Margin comments on the Renner–Teller Hamiltonian: a wrong use and its repair

The attempt in comment 3 is wrong. It applies the harmonic Hamiltonian H₂ to a bent–linear pair, whose lower sheet has a maximum at the linear geometry.

1. Beside "ε⁴ = m/M"

Take a linear O–C–O model for the X ²Π_g bend of CO₂⁺. The bend Q is the two-component transverse displacement of C from the midpoint of the O atoms. Its reduced mass is M = m_O m_C/(m_O + m_C/2), and m is the electron mass. Spin, stretches and end-over-end rotation are left out, and the real electronic states Π_x, Π_y are taken independent of Q.

With k the mean force constant of the two sheets, measure lengths in d = (ħ²/mk)^(1/4) and energies in U = kd². For Q/d = q(cos φ, sin φ), the model is

H = E₀ − (ε⁴/2)Δ_q + (q²/2)(1 + bS) + gq⁴,
S = [[cos 2φ, sin 2φ], [sin 2φ, −cos 2φ]],

with g > 0. S has eigenvalues ±1, so the sheets E₀ + (1 ± b)q²/2 + gq⁴ touch at q = 0. Turning the electronic basis by 90° reverses S, so we may take b ≥ 0. Put q = ερ and (x, y) = ρ(cos φ, sin φ):

H = E₀ + ε²(H₂ + λρ⁴),  λ = gε²,  (1)

H₂ = −Δ/2 + (x² + y²)/2 + (b/2)[[x² − y², 2xy], [2xy, y² − x²]].  (2)

The energy unit of H₂ is ε²U = ħω, with ω = √(k/M).

Take m_C = 12 amu and m_O = 16 amu, and assume k = 150 N/m and g = 0.5. Then ε = 0.0890, λ = 0.00396 and ħω = 67.0 meV. Compare two assumed values: b = 0.2, with both sheets linear, and b = 1.6, a bent–linear pair. All energies below belong to this model and are not data on the ion.

2. Beside "commutes with the axial angular momentum"

Let σ_y = [[0, −i], [i, 0]], σ_z = diag(1, −1) and R = exp(−iφσ_y). Then S = Rσ_zR⁻¹, so −i∂S/∂φ = −[σ_y, S]. Hence J = −i∂/∂φ + σ_y commutes with H₂ and H. Its eigenvalue K is an integer, in units of ħ.

The states of given K are ψ = exp(iKφ)R u(ρ), where the two components of u belong to the upper and lower sheet. On u, the operator −i∂/∂φ acts as K − σ_y, and (2) becomes

H₂ = −(∂²/∂ρ² + ρ⁻¹∂/∂ρ)/2 + (K² + 1 − 2σ_y K)/(2ρ²) + (1 + bσ_z)ρ²/2.  (3)

The terms 1 − 2σ_y K come from the derivative coupling −iσ_y/ρ, generated by the turning of the electronic frame. They carry no ε and so, for b < 1, where H₂ confines the state, they enter at leading order.

For K = 0 the sheets decouple into two planar oscillators with effective angular momentum 1. For b < 1 their levels are

(2n + 2)√(1 ± b),  n = 0, 1, 2, …  (4)

Deleting the derivative coupling would give (2n + 1)√(1 ± b), an error of order ħω.

3. The wrong attempt

The task is the lowest K = 1 level for b = 1.6.

(a) "The quartic term in (1) carries an extra ε², so E = E₀ + ε² spec(H₂) + O(ε⁴), whatever b is."

(b) "The vectors χ± = (1, ±i)/√2 have σ_y = ±1, and Sχ₊ = exp(2iφ)χ₋. Take the K = 1 states χ₊exp(−ρ²/2) and χ₋ρ²exp(2iφ − ρ²/2). After normalisation, H₂ has the matrix [[1, b/√2], [b/√2, 3]]."

(c) "Its lower eigenvalue is 2 − √(1 + b²/2) = 0.490. The level therefore lies 32.8 meV above E₀, with the molecule vibrating about the linear geometry."

This answer is wrong.

4. Beside (c): the symptom

Enlarge the basis. Use the oscillator functions ρ^l L_n^l(ρ²)exp(ilφ − ρ²/2), where L_n^l is a Laguerre polynomial and n = 0, …, N − 1. Attach l = 0 to χ₊ and l = 2 to χ₋. The attempt is the case N = 1. The lowest eigenvalues, in units of ħω, are:

N | H₂, b = 0.2 | H₂, b = 1.6 | H₂ + λρ⁴, b = 1.6
1 | 0.9900 | 0.490 | 0.505
5 | 0.9898 | -2.831 | -2.208
10 | 0.9898 | -7.740 | -4.467
20 | 0.9898 | -18.341 | -5.110
30 | 0.9898 | -29.360 | -5.110

The middle column of energies keeps falling. To see that it has no limit, insert in (3) a state on the lower sheet alone, with radial function ρ exp(−aρ²/2) and a > 0. Its moments are ⟨ρ²⟩ = 2/a and ⟨ρ⁻²⟩ = a, and the σ_y term has zero mean, so

⟨H₂⟩ = (1 + K²/2)a + (1 − b)/a.  (5)

For b > 1 this tends to −∞ as a → 0. H₂ then has no lowest level for any K. Formula (4) gives the same warning, since √(1 − b) turns imaginary.

5. Beside (a): the faulty line

Line (b) is a correct matrix, but its basis is too small. It hides the divergence, and even with the quartic term kept it gives a level of the wrong sign (last column, N = 1 against N = 30). The divergence itself comes from (a). Counting powers of ε presumes that the state stays at ρ of order 1, which requires H₂ to confine it.

For b > 1 write δ = b − 1. The lower sheet, −δρ²/2 + λρ⁴, has its minimum on the ring

ρ₀² = δ/(4λ).

There the retained term is −δ²/(8λ) and the discarded term is +δ²/(16λ). The discarded term is half as large as the retained one, however small ε is.

6. Mended derivation for |b| < 1

Here H₂ ≥ −Δ/2 + (1 − |b|)ρ²/2, an oscillator whose levels tend to infinity. By the min–max principle, H₂ has a discrete spectrum.

Since λρ⁴ ≥ 0, adding it lowers no level. The confined eigenfunctions of H₂ have finite ⟨ρ⁴⟩, and using them as trial states bounds the rise by O(λ). For each fixed level, at fixed |b| < 1 and ε → 0,

E = E₀ + ε² spec(H₂) + O(ε⁴).  (6)

This is line (a) with its missing condition.

7. Mended derivation for b > 1

Keep the quartic term and expand about the ring. With ρ = ρ₀ + s,

−δρ²/2 + λρ⁴ = −δ²/(16λ) + δs² + 4λρ₀s³ + λs⁴.

The radial frequency is ν = √(2δ), with zero-point energy ν/2. Three terms contribute to the lowest level at order λ.

• Writing u = w/√ρ removes the first derivative in (3) and adds −1/(8ρ²). The diagonal centrifugal term becomes (K² + 3/4)/(2ρ₀²) = 2λ(K² + 3/4)/δ.

• The term λs⁴ gives, in first order, 3λ/(4ν²) = 3λ/(8δ).

• The cubic term couples the radial ground state to the first and third excited states, with matrix elements of s³ equal to 3/(2ν)^(3/2) and √6/(2ν)^(3/2). In second order it gives −11(4λρ₀)²/(8ν⁴) = −11λ/(8δ).

The coupling between the sheets has size K/ρ₀² = O(λ) and acts across a gap bρ₀² = O(1/λ), so it first contributes at order λ³. Half-integer powers of λ vanish by parity in s. Adding the terms and using (1), the lowest level of each K is

E = E₀ − δ²/(16g) + ε²√(δ/2) + 2ε⁴g(K² + 1/4)/δ + O(ε⁶),  (7)

for fixed δ > 0, g > 0 and K, as ε → 0. The first shift is of order ε⁰, which (6) cannot produce. The derivative coupling has moved to order ε⁴, because the state lies at ρ₀ of order 1/ε.

8. Beside the numbers: the size of the error

For b = 1.6 the ring lies at |Q| = 0.520 Å and is 380 meV below E₀. For K = 1, formula (7) gives E − E₀ = -342.3 meV. Diagonalising H₂ + λρ⁴ with N = 30 gives -342.2 meV.

The attempt gave +32.8 meV. It has the wrong sign and is too high by 375 meV, or 5.60 ħω. Heavier nuclei do not cure it: as ε → 0 its answer tends to E₀, so the error tends to the full well depth.

The plot below shows the lower sheet against |Q| for b = 1.6 and g = 0.5, with and without the quartic term. In H₂ alone the sheet falls without limit, while the quartic term turns it upward and leaves a well 380 meV deep at the ring. The lowest K = 1 level of the full model lies near the bottom of this well, whereas the attempt puts it above the maximum at the linear geometry.

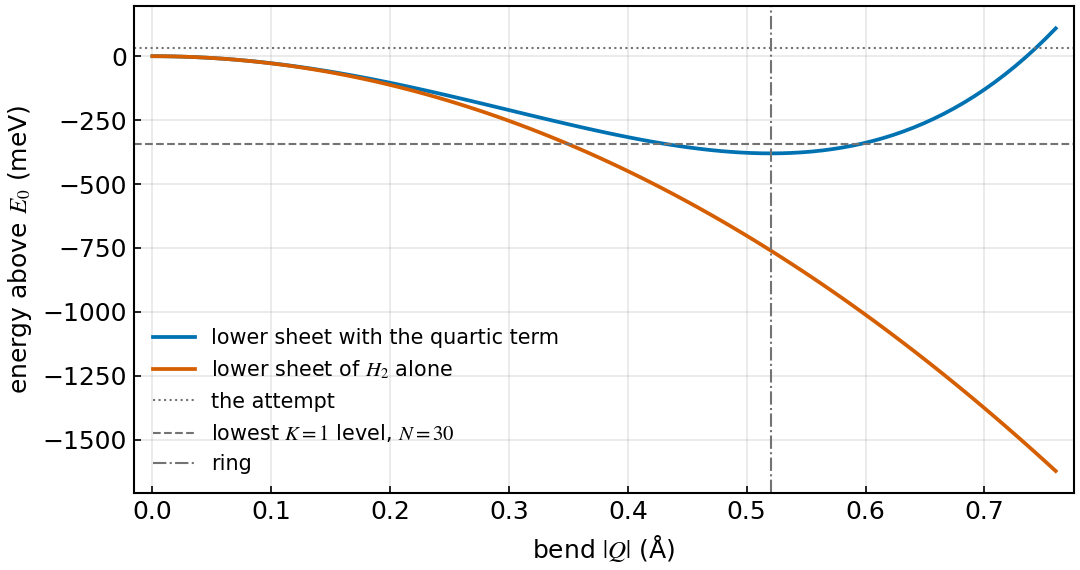

For b = 0.2, where (6) applies, H₂ puts the lowest K = 1 level at 66.28 meV above E₀. Restoring the quartic term raises it by 0.56 meV, less than a hundredth of ħω.